# Office hours: from string densities to the specific heat of a Mott chain

**Lecturer:** Conventions first. The Hubbard chain is

$$H=-t\sum_{j\sigma}(c^\dagger_{j\sigma}c_{j+1,\sigma}+\mathrm{h.c.})+U\sum_j(n_{j\uparrow}-\tfrac12)(n_{j\downarrow}-\tfrac12)-\mu N-B(N_\uparrow-N_\downarrow),$$

with $t,U>0$, $B\ge0$ and $u=U/4t$. Half filling is $\mu=0$. Until the last problem $\hbar=k_B=1$ and the lattice spacing is 1. Momentum integrals run over $[-\pi,\pi]$ unless limits are given, $\Lambda$ integrals over the real line, and $*$ is convolution in $\Lambda$. Let

$$a_n(x)=\frac1\pi\frac{nu}{n^2u^2+x^2},\qquad s(x)=\frac{1}{4u\cosh(\pi x/2u)}.$$

With $\hat g(\omega)=\int g\,e^{i\omega x}dx$, $\hat a_n=e^{-nu|\omega|}$ and $\hat s=1/(2\cosh u\omega)$. The string kernel is $\hat A_{nm}=\coth(u|\omega|)\,[e^{-u|\omega||n-m|}-e^{-u|\omega|(n+m)}]$.

## Problem 1: the equilibrium equations

Take Takahashi's string hypothesis as the premise: real $k$ (density $\rho$), $\Lambda$ strings ($\sigma_n$) and $k$-$\Lambda$ strings ($\sigma_n'$), with hole densities marked $h$. Their Bethe equations are

$$\rho+\rho^h=\tfrac1{2\pi}+\cos k\sum_n\int a_n(\sin k-\Lambda)(\sigma_n+\sigma'_n)\,d\Lambda,$$
$$\sigma_n^h=\int a_n(\Lambda-\sin k)\rho\,dk-\sum_mA_{nm}*\sigma_m,$$
$$\sigma_n'^h=\int a_n(\Lambda-\sin k)\left(\tfrac1{2\pi}-\rho\right)dk-\sum_mA_{nm}*\sigma'_m.$$

The bare energies are $e(k)=-2t\cos k-\mu-U/2-B$, $2nB$ for $\Lambda$ strings, and

$$e_n'=4t\,\mathrm{Re}\sqrt{1-(\Lambda-inu)^2}-nU-2n\mu=2t\int\cos^2k\,a_n(\Lambda-\sin k)\,dk-2n\mu .$$

Minimise $E-TS$.

### Solution

**Student:** Particles and holes are tied together. How can I vary them?

**Lecturer:** Vary the particles and let the Bethe equations fix the holes. Each species has entropy density $(\rho+\rho^h)\ln(\rho+\rho^h)-\rho\ln\rho-\rho^h\ln\rho^h$, so

$$\delta S=\delta\rho\,\ln(1+\zeta)+\delta\rho^h\ln(1+1/\zeta),\qquad \zeta=\rho^h/\rho,$$

and likewise $\eta_n=\sigma_n^h/\sigma_n$, $\eta'_n=\sigma_n'^h/\sigma'_n$. Substituting the hole variations and setting each coefficient to zero gives

$$\ln\zeta=\frac{e(k)}T+\sum_n\int a_n(\sin k-\Lambda)\ln\frac{1+1/\eta_n'}{1+1/\eta_n}\,d\Lambda,$$
$$\ln(1+\eta_n)=\frac{2nB}T-\int\cos k\,a_n(\Lambda-\sin k)\ln(1+1/\zeta)\,dk+\sum_mA_{nm}*\ln(1+1/\eta_m).$$

The equation for $\eta'_n$ follows from the second one by $2nB\to e'_n$ and $\eta\to\eta'$. At the minimum the source terms remain:

$$f=\frac U4-T\int\frac{dk}{2\pi}\left[\ln(1+1/\zeta)+\sum_n\int a_n(\sin k-\Lambda)\ln(1+1/\eta_n')\,d\Lambda\right].$$

## Problem 2: two gapless branches

Let $\mu<0$ and $B>0$ be such that $\kappa=T\ln\zeta$ changes sign at $k=\pm Q$ and $\varepsilon=T\ln\eta_1$ at $\Lambda=\pm A$, with nonzero slopes, while all other strings have positive gaps. Find $C/L$ to order $T$ at fixed $\mu,B$.

### Solution

**Student:** The two equations are coupled. Why should the answer be a sum of separate terms?

**Lecturer:** Because the couplings turn bare densities into full ones. Linearising at each zero and using the dilogarithm integral $\int_{-\infty}^{\infty}\ln(1+e^{-|z|})dz=\pi^2/6$,

$$-T\int g\ln(1+e^{-\varepsilon/T})dx=\int_{\varepsilon<0}g\varepsilon\,dx-\frac{\pi^2T^2}6\sum_{\varepsilon=0}\frac g{|\varepsilon'|}+o(T^2).$$

Insert this in both equations. Shifts of $Q$ and $A$ enter at second order, since the energies vanish there. The order-$T^2$ corrections to $\kappa$ and $\varepsilon$ then obey linear equations, with the explicit $T^2$ terms of the expansion as sources. The transposed equations, with the bare density $1/2\pi$ as source, are

$$\rho=\tfrac1{2\pi}+\cos k\int_{-A}^{A}a_1\sigma\,d\Lambda,\qquad \sigma=\int_{-Q}^{Q}a_1\rho\,dk-\int_{-A}^{A}a_2\sigma\,d\Lambda'.$$

These are the zero-temperature Bethe equations. Summing the sources with these weights,

$$f=f_0-\frac{\pi^2T^2}{6}\left[\frac{2\rho(Q)}{|\kappa'(Q)|}+\frac{2\sigma(A)}{|\varepsilon'(A)|}\right].$$

With $v_c=|\kappa'(Q)|/2\pi\rho(Q)$ and $v_s=|\varepsilon'(A)|/2\pi\sigma(A)$, $C/L=-T\,\partial_T^2f$ becomes

$$\boxed{\frac CL=\frac{\pi T}3\left(\frac1{v_c}+\frac1{v_s}\right)}$$

## Problem 3: half filling removes the charge term

Set $\mu=B=0$ and $U>4t$. Reduce the equations for $T\to0$.

### Solution

**Student:** At half filling I'd expect the $k$-$\Lambda$ strings to become soft. Don't they spoil the charge gap?

**Lecturer:** Test it. The kernels satisfy $A_{nm}-s*(A_{n-1,m}+A_{n+1,m})=\delta_{nm}\delta(x)$ with $A_{0m}=0$, and $s*A_{1m}=a_m$. Put $K=s*a_1\ge0$. The second identity, applied to the $n=1$ equations, gives

$$\ln\zeta=-\frac1T\left[2t\cos k+\frac U2+2t\int\cos^2k'\,K(\sin k-\sin k')\,dk'\right]+s*\ln\frac{1+\eta'_1}{1+\eta_1}.$$

The bracket is at least $U/2-2t>0$. If $\zeta$ is exponentially small, the driving term of $\eta'_1$ cancels up to $\ln(1+\zeta)$, because a function of $\sin k$ times $\cos k$ integrates to zero. Then $\eta'_n=(n+1)^2-1$, which adds $\ln2$ to $\ln\zeta$. So $\zeta$ stays exponentially small, and the assumption is consistent.

**Student:** And the spin part?

**Lecturer:** The first identity gives, with $\eta_0=0$,

$$\ln\eta_n=-\delta_{n1}\frac{\varepsilon_s}T+s*\ln[(1+\eta_{n-1})(1+\eta_{n+1})],\quad \varepsilon_s=2t\int\cos^2k\,s(\Lambda-\sin k)\,dk.$$

Eliminating the $k$-$\Lambda$ sum from $f$ with the equation for $\zeta$ leaves

$$f=e_0-T\int\sigma_0\ln(1+\eta_1)\,d\Lambda,\qquad\sigma_0=\int\frac{dk}{2\pi}s(\Lambda-\sin k),$$

up to exponentially small terms, with $e_0$ independent of $T$.

## Problem 4: the dilogarithm sum

Find the leading $T^2$ term of this $f$ and the spin velocity.

### Solution

**Student:** There are infinitely many $\eta_n$. Do I have to solve for them?

**Lecturer:** Their end values suffice. Let $\alpha=\pi/2u=2\pi t/U$. For $\Lambda\to\infty$,

$$\varepsilon_s\to4tI_1(\alpha)e^{-\alpha\Lambda},\qquad\sigma_0\to\frac{I_0(\alpha)}{2u}e^{-\alpha\Lambda},$$

where $I_\nu$ are modified Bessel functions. A spinon has energy $\varepsilon_s$ and momentum slope $|dp/d\Lambda|=2\pi\sigma_0$, so at low energy

$$v_s=\frac{|\varepsilon_s'|}{2\pi\sigma_0}=2t\,\frac{I_1(2\pi t/U)}{I_0(2\pi t/U)}.$$

Shift and scale $\Lambda$ so that the driving term is $-e^{-x}$. The two ends, $\Lambda\to\pm\infty$, contribute equally:

$$f-e_0=-\frac{T^2}{\pi v_s}J,\qquad J=\int_{-\infty}^{\infty}e^{-x}L_1\,dx,\quad L_n=\ln(1+\eta_n).$$

Now sum $\int[(\ln\eta_n)'L_n-\ln\eta_n\,L_n']dx$ over $n\le N$. The convolution terms cancel in pairs because $s$ is even, and the driving term gives $2J$ after one integration by parts.

**Student:** The pair $(N,N+1)$ has lost its partner.

**Lecturer:** Iterating the equations from constants keeps every $L_n$ increasing in $x$. The constant solutions at the ends are $1+\eta_n=n^2$ for $x\to-\infty$, where $\eta_1=0$, and $1+\eta_n=(n+1)^2$ for $x\to\infty$. The leftover is bounded by a multiple of $(\ln N)/N$ and vanishes. With

$$D(y)=\int_{-\infty}^{y}\left[\ln(1+e^z)-\frac{z}{1+e^{-z}}\right]dz,$$

the sum telescopes:

$$2J=\sum_{n\ge1}\left[D(\ln((n+1)^2-1))-D(\ln(n^2-1))\right]=D(\infty)=\frac{\pi^2}3.$$

Hence $J=\pi^2/6$, $f=e_0-\pi T^2/6v_s$ to leading order, and

$$\boxed{\frac CL=\frac{\pi T}{3v_s}}$$

## Problem 5: Sr$_2$CuO$_3$ below 50 K

Model the magnetic specific heat of Sr$_2$CuO$_3$ by independent half-filled Hubbard chains at $B=0$, one site per formula unit, with assumed $t=$ 0.4 eV and assumed $U=$ 3 eV. Evaluate the leading low-temperature term up to 50 K.

### Solution

**Student:** Which units does $v_s$ carry now?

**Lecturer:** Let $V_s=\hbar v_s/(\text{lattice spacing})$, an energy. Restoring constants, the molar value is

$$C_m=\gamma T,\qquad\gamma=\frac{\pi N_Ak_B^2}{3V_s},\qquad V_s=2t\,\frac{I_1(2\pi t/U)}{I_0(2\pi t/U)}.$$

The model gives $V_s=$ 0.309 eV and $\gamma=$ 0.00243 J mol$^{-1}$ K$^{-2}$.

$V_s$ is plotted against $U$ in the range $U>4t$, with $t=$ 0.4 eV held fixed, together with its large-$U$ form $2\pi t^2/U$. It falls as $U$ grows, so $\gamma\propto1/V_s$ rises, and the two curves merge at large $U$. At the assumed $U=$ 3 eV the large-$U$ form still lies too high, at 0.335 eV against 0.309 eV.

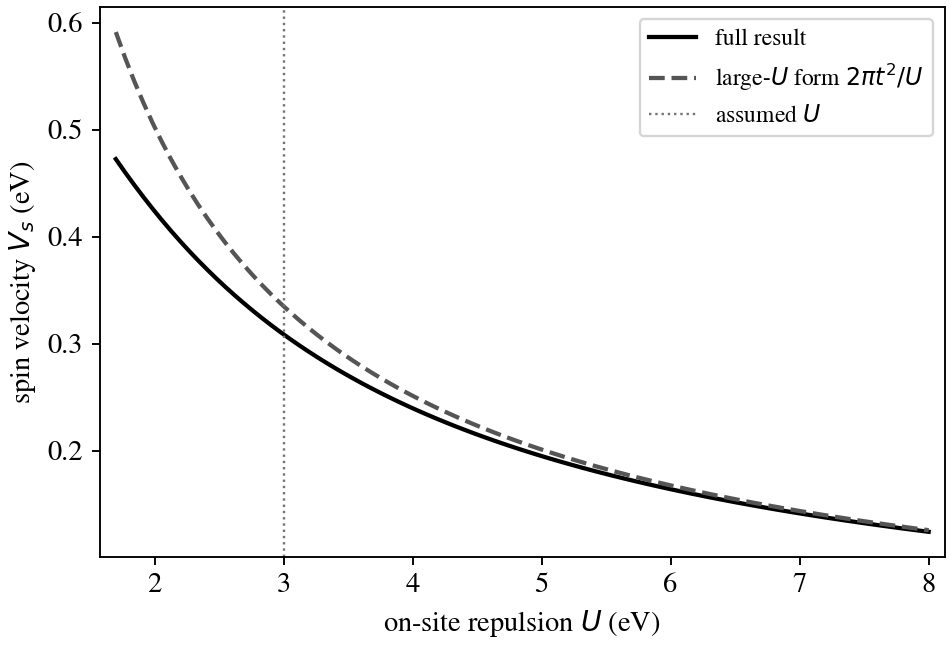

| $T$ (K) | $C_m$ (J mol$^{-1}$ K$^{-1}$) |
|---|---|
| 10 | 0.0243 |
| 25 | 0.0607 |
| 50 | 0.121 |

**Student:** Shouldn't I add $1/v_c$, as in Problem 2?

**Lecturer:** No. Here $U>4t$, so Problem 3 applies: $\kappa$ has no zero and there is no charge Fermi point. At 50 K the bound on the charge factor, $2e^{-(U/2-2t)/k_BT}$, is 5.5 × 10⁻⁷¹. The linear term of the model is therefore the spin term, $C_m=\pi N_Ak_B^2T/3V_s$.